\section*{Response of line-edge roughness to dose, blur, pitch and acid yield}

\subsection*{Question}

A model resist is exposed with extreme-ultraviolet (EUV) light to a pattern of lines parallel to the $y$ axis. The absorbed photons, summed through the film thickness, form a Poisson point process in the plane with mean areal density
\begin{equation}
n(x)=N\,[1+m\cos kx],\qquad k=\frac{2\pi}{p}.
\label{eq:image}
\end{equation}
The average density is $N=2\,\mathrm{nm^{-2}}$. The pitch $p=40$ nm and the modulation $m=0.8$ are assumed parameters of the model. Each absorbed photon is one acid-forming event of unit weight, spread laterally by the normalised Gaussian
\begin{equation}
G_s(\mathbf r)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{r^2}{2s^2}\right),
\end{equation}
whose standard deviation along each axis, the blur, is $s=5$ nm. The sum of these Gaussians over all events is the acid field $A(\mathbf r)$. Resist is removed where $A$ exceeds a threshold $T$, initially $T=N$, so the edge is the contour $A=T$. The roughness $\sigma_x$ is one standard deviation of the edge position at fixed $y$.

Find $\sigma_x$ and the covariance along the edge. Then, starting each time from this reference state, predict the sign and size of the response to each change by reasoning, and check the prediction by calculation.

\begin{enumerate}
\item[(a)] The dose and the threshold are both doubled.
\item[(b)] The blur is raised to 6 nm; alternatively, it is doubled.
\item[(c)] The pitch is halved at fixed $N$ and $m$.
\item[(d)] A uniform background $\varphi N$ of absorbed photons, with $\varphi=0.2$, is added, and the threshold is raised to keep the mean edge in place.
\item[(e)] The dose is multiplied by $\lambda=1.2$ at fixed threshold.
\item[(f)] Each photon yields an independent, Poisson-distributed number of acids with an assumed mean $q=2$ or $q=4$. Each acid contributes $G_s$ centred on the site of its photon, and $T=qN$.
\item[(g)] The edge position is averaged over a length $L=40$ nm. Does raising the blur to 6 nm then act as it does in (b)?
\end{enumerate}

\subsection*{Solution: the reference state}

Let $\bar n_a(x)$ be the convolution of $n$ with a normalised Gaussian of standard deviation $a$. By Campbell's theorem for a Poisson process, the mean field is $\langle A\rangle=\bar n_s(x)$, and the fluctuation $\delta A=A-\langle A\rangle$ has the covariance
\begin{equation}
\langle\delta A(\mathbf r_1)\,\delta A(\mathbf r_2)\rangle
=\int n(x')\,G_s(\mathbf r'-\mathbf r_1)\,G_s(\mathbf r'-\mathbf r_2)\,d^2r'.
\end{equation}
Completing the square in the exponent gives
\begin{equation}
G_s(\mathbf r'-\mathbf r_1)\,G_s(\mathbf r'-\mathbf r_2)
=\frac{e^{-|\mathbf r_1-\mathbf r_2|^2/4s^2}}{4\pi s^2}\,
G_{s/\sqrt2}\!\left(\mathbf r'-\frac{\mathbf r_1+\mathbf r_2}{2}\right).
\end{equation}
For two points at the same $x$, a distance $y$ apart, it follows that
\begin{equation}
\langle\delta A(x,0)\,\delta A(x,y)\rangle=\frac{\bar n_{s/\sqrt2}(x)}{4\pi s^2}\,e^{-y^2/4s^2}.
\label{eq:cov}
\end{equation}

The mean edge $x_e$ satisfies $\bar n_s(x_e)=T$. We work to first order in the fluctuation, with the premise that the edge displacement is small compared with both $s$ and $1/k$. The condition $A=T$ then gives $\delta x=-\delta A/\bar n_s'(x_e)$. With the blurred log-slope $K=|\bar n_s'|/\bar n_s$ taken at the edge,
\begin{equation}
\sigma_x^2=\frac{\bar n_{s/\sqrt2}(x_e)}{4\pi s^2\,\bar n_s(x_e)^2K^2}.
\label{eq:general}
\end{equation}
We call the density locally uniform when the two Gaussian averages at the edge have a common value $N_e$. In that case
\begin{equation}
\boxed{\;\sigma_x^2=\frac{1}{4\pi N_e s^2K^2},\qquad
\langle\delta x(0)\,\delta x(y)\rangle=\sigma_x^2\,e^{-y^2/4s^2}.\;}
\label{eq:result}
\end{equation}
The field at the edge thus has the relative noise $Z^{-1/2}$ of a count of $Z=4\pi N_e s^2$ events, and the length $1/K$ converts this noise into a displacement. The correlation length, defined as the distance at which the covariance falls to $1/e$ of its peak, is $\xi=2s$.

For the image \eqref{eq:image},
\begin{equation}
\bar n_a(x)=N\left[1+m\,e^{-k^2a^2/2}\cos kx\right].
\label{eq:blurred}
\end{equation}
With $T=N$ an edge lies at $kx_e=\pi/2$. The cosine vanishes there, so both averages equal $N$ and \eqref{eq:result} applies with $N_e=N$. Writing $u=ks$,
\begin{equation}
K=km\,e^{-u^2/2},\qquad
\sigma_x=\frac{1}{2m\sqrt{\pi N}}\,\frac{e^{u^2/2}}{u}.
\label{eq:sinus}
\end{equation}
The model has $u=0.785$, $Z=628$ and $K=0.0923\,\mathrm{nm^{-1}}$, so that $\sigma_x=0.432$ nm and $\xi=10.0$ nm. The expansion parameters are $\sigma_x/s=0.086$ and $k\sigma_x=0.068$, and both stay below $1/5$ in all the cases that follow.

The logarithmic differential of \eqref{eq:sinus} is the rule for predictions as long as the edge stays at $kx_e=\pi/2$:
\begin{equation}
d\ln\sigma_x=-\tfrac12\,d\ln N-d\ln m+(u^2-1)\,(d\ln s-d\ln p).
\label{eq:rule}
\end{equation}
Below, a subscript 1 marks a value after the change.

\subsection*{(a) Dose and threshold doubled}

\emph{Reasoning.} The edge stays in place, and a common factor in the density leaves the log-slope unchanged. The count $Z$ doubles, so the roughness falls by the factor $1/\sqrt2$.

\emph{Calculation.} With $N_e=2N$ in \eqref{eq:result}, $\sigma_{x,1}=0.306$ nm, a fall of 29.3\,\%. Halving the roughness by this route takes four times the dose.

\subsection*{(b) Larger blur}

\emph{Reasoning.} Two effects compete. The relative noise falls as $1/s$ because more events are averaged, while the log-slope falls as $e^{-u^2/2}$. By \eqref{eq:rule} the net sensitivity is $d\ln\sigma_x/d\ln s=u^2-1=-0.383$ in the reference state. It passes through zero at
\begin{equation}
s_*=\frac{p}{2\pi}=6.37\ \mathrm{nm},
\end{equation}
where the roughness has its minimum. The step to 6 nm stays below $s_*$, so the roughness falls. The sensitivity shrinks in magnitude along the way, so the fall is less than $(1-u^2)\ln(s_1/s)=7.0\,\%$.

Doubling the blur carries the system past the minimum. The sensitivity is a convex function of $\ln s$, so its average over the step exceeds its value at the logarithmic midpoint, $2u^2-1=0.234$. This is positive, so the roughness rises, by more than $2^{2u^2-1}-1=17.6\,\%$.

\emph{Calculation.} From \eqref{eq:sinus},
\begin{equation}
\frac{\sigma_{x,1}}{\sigma_x}=\frac{s}{s_1}\exp\!\left[\frac{k^2(s_1^2-s^2)}{2}\right].
\end{equation}
The ratio is 0.954 for $s_1=6$ nm and 1.26 for $s_1=2s$, in agreement with both bounds. At $s_1=s_*$ it is 0.951, so no choice of blur lowers $\sigma_x$ by more than 4.9\,\% at this pitch and dose. The correlation length grows in proportion to the blur on both sides of the minimum.

\subsection*{(c) Pitch halved}

\emph{Reasoning.} Blur and pitch enter $\sigma_x$ in \eqref{eq:sinus} through the combination $u=2\pi s/p$. Halving $p$ doubles $u$, as doubling $s$ did, so the roughness must rise by the same amount as in the second part of (b).

\emph{Calculation.} The count $Z$ is unchanged. The log-slope $km$ of the unblurred image doubles, but the blur removes more of the modulation:
\begin{equation}
\frac{K_1}{K}=2\,e^{-3u^2/2}=0.793.
\end{equation}
Hence $\sigma_{x,1}=0.545$ nm, a rise of 26.1\,\%. The covariance distinguishes the two changes: $\xi$ remains 10.0 nm here, whereas doubling the blur makes it 20.0 nm.

\subsection*{(d) Uniform background}

\emph{Reasoning.} The background adds events, and therefore variance, but adds nothing to the absolute slope $|\bar n_s'|$. The variance of the field grows by the fraction $\varphi$, so the roughness should rise by about $\varphi/2=10.0\,\%$, although more photons are absorbed.

\emph{Calculation.} The threshold and the edge density become $(1+\varphi)N$, and the log-slope becomes $K/(1+\varphi)$. Equation \eqref{eq:result} gives
\begin{equation}
\frac{\sigma_{x,1}}{\sigma_x}=\frac{1+\varphi}{\sqrt{1+\varphi}}=\sqrt{1+\varphi}=1.095.
\end{equation}
The loss of log-slope enters with the first power and outweighs the gain in count, which enters with the square root.

\subsection*{(e) Higher dose at fixed threshold}

\emph{Reasoning.} The edge now moves towards the dark side until the blurred density again equals $T$. The count $Z$ at the edge is therefore unchanged, and the response comes from $K$. The absolute slope scales with $\lambda$, and the shift leaves it unchanged to first order because the edge starts at an inflection point. We predict $\sigma_{x,1}/\sigma_x\approx1/\lambda$, a fall of about 16.7\,\%.

\emph{Calculation.} Put $M=m\,e^{-u^2/2}=0.588$ and $\theta=kx_{e,1}$. The edge condition $\lambda(1+M\cos\theta)=1$ gives
\begin{equation}
\cos\theta=\frac{1/\lambda-1}{M}=-0.284,\qquad K_1=\lambda K\sin\theta,
\end{equation}
where $|1/\lambda-1|<M$ is required for an edge to exist. The edge moves by 1.83 nm, and \eqref{eq:result} with $N_e=N$ gives the ratio $1/(\lambda\sin\theta)=0.869$.

Away from the inflection point the two Gaussian averages differ, so the premise of local uniformity must be replaced by \eqref{eq:general}. From \eqref{eq:blurred} and the edge condition,
\begin{equation}
B\equiv\frac{\bar n_{s/\sqrt2}(x_{e,1})}{\bar n_s(x_{e,1})}
=1-(\lambda-1)\left(e^{u^2/4}-1\right)=0.967.
\end{equation}
This is below unity because the narrower kernel retains more of the modulation and so gives a lower density on the dark side. The result is
\begin{equation}
\frac{\sigma_{x,1}}{\sigma_x}=\frac{\sqrt B}{\lambda\sin\theta}=0.854,
\end{equation}
a fall of 14.6\,\%. The same dose increase with the threshold scaled as in (a) gives the smaller fall of 8.7\,\%. At fixed threshold, however, the remaining resist line narrows from $p/2=20.0$ nm to $p-2\theta/k=16.3$ nm.

\subsection*{(f) Random acid yield}

\emph{Reasoning.} Acids from one photon share its position, so they are not independent events, and $qN$ cannot be inserted for $N_e$. A fixed yield would scale noise and slope alike and leave the roughness unchanged. A Poisson yield adds fluctuations of relative variance $1/q$ to each event. The roughness should therefore rise by about $1/(2q)$, which is 25.0\,\% and 12.5\,\% for the two yields.

\emph{Calculation.} For events with independent weights $\nu$, Campbell's theorem multiplies the mean field by $\langle\nu\rangle=q$ and the covariance \eqref{eq:cov} by $\langle\nu^2\rangle=q^2+q$. The log-slope is unchanged, so
\begin{equation}
\frac{\sigma_{x,1}}{\sigma_x}=\frac{\sqrt{\langle\nu^2\rangle}}{\langle\nu\rangle}=\sqrt{1+\frac1q}.
\end{equation}
The ratio is 1.225 for $q=2$ and 1.118 for $q=4$. Going from the lower to the higher yield doubles the number of acids but lowers the roughness by 8.7\,\%, less than the 29.3\,\% obtained by doubling the number of photons. As $q\to\infty$ the roughness approaches the reference value from above.

\subsection*{(g) Averaging along the edge}

\emph{Reasoning.} The normalised covariance in \eqref{eq:result} has the integral $2\sqrt\pi\,s$ over all $y$. A long edge therefore acts as $L/(2\sqrt\pi\,s)$ independent segments, and its mean position has the standard deviation
\begin{equation}
\sigma_L\approx\sigma_x\sqrt{\frac{2\sqrt\pi\,s}{L}}\qquad(L\gg s).
\end{equation}
This predicts a fall of about 33.4\,\%. The extra factor $\sqrt s$ changes the sensitivity to blur from $u^2-1$ to $u^2-\tfrac12=0.117$. This is positive and grows with $s$, so the blur increase that lowered $\sigma_x$ should raise $\sigma_L$.

\emph{Calculation.} Integrating the covariance over both points of the averaging interval gives, with $b=L/2s$,
\begin{equation}
\sigma_L^2=\frac{2\sigma_x^2}{L^2}\int_0^L(L-y)\,e^{-y^2/4s^2}\,dy
=\sigma_x^2\,\frac{\sqrt\pi\,b\operatorname{erf}b-1+e^{-b^2}}{b^2}.
\end{equation}
In the reference state $\sigma_L=0.267$ nm, which is 38.3\,\% below $\sigma_x$. With a blur of 6 nm, $\sigma_L=0.274$ nm. The same change of blur thus lowers the pointwise roughness by 4.6\,\% and raises the scatter of the averaged position by 2.8\,\%, because the interval holds fewer independent segments.

The minimum of $\sigma_L$ lies at a smaller blur than that of $\sigma_x$, as the figure shows by plotting both against $s$ at fixed $N=2\,\mathrm{nm^{-2}}$, $p=40$ nm, $m=0.8$ and $L=40$ nm. Between the reference blur of 5 nm and $s_*=6.37$ nm, $\sigma_x$ is still falling while $\sigma_L$ already rises. Beyond $s_*$ the loss of log-slope dominates and both curves climb.

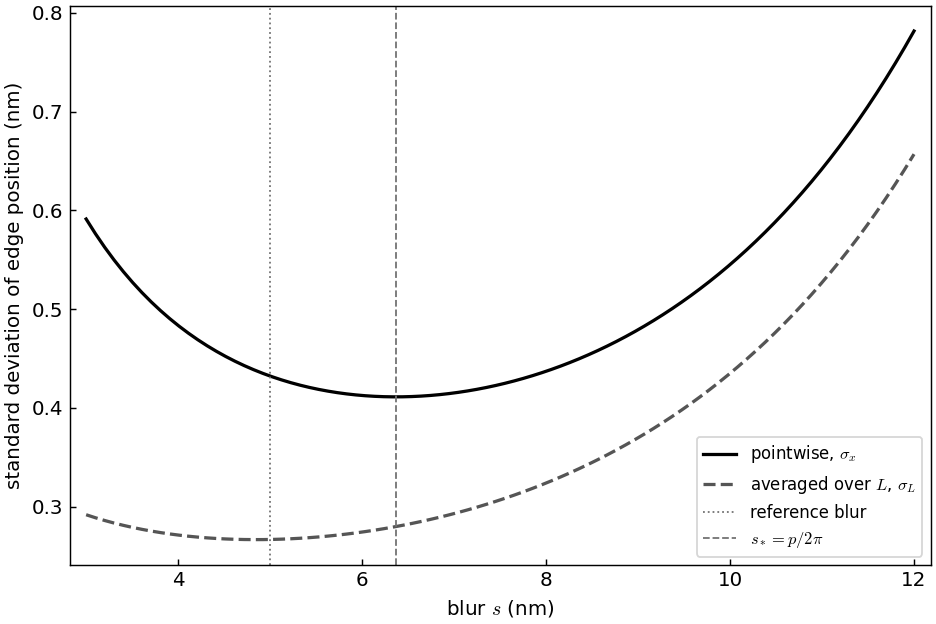

\subsection*{Collected answers}

All changes are relative to the model's reference value $\sigma_x=0.432$ nm.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Roughness (nm) & Response (\%) & $\xi$ (nm)\\
\hline
(a) Dose and threshold doubled & 0.306 & $-29.3$ & 10.0\\
(b) Blur 6 nm & 0.412 & $-4.6$ & 12.0\\
(b) Blur doubled & 0.545 & $+26.1$ & 20.0\\
(c) Pitch halved & 0.545 & $+26.1$ & 10.0\\
(d) Background $\varphi=0.2$ & 0.473 & $+9.5$ & 10.0\\
(e) Dose factor 1.2, fixed threshold & 0.369 & $-14.6$ & 10.0\\
(f) Poisson yield, $q=2$ & 0.529 & $+22.5$ & 10.0\\
(f) Poisson yield, $q=4$ & 0.483 & $+11.8$ & 10.0\\
(g) Average over 40 nm, $\sigma_L$ & 0.267 & $-38.3$ & --\\
\hline
\end{tabular}
\end{center}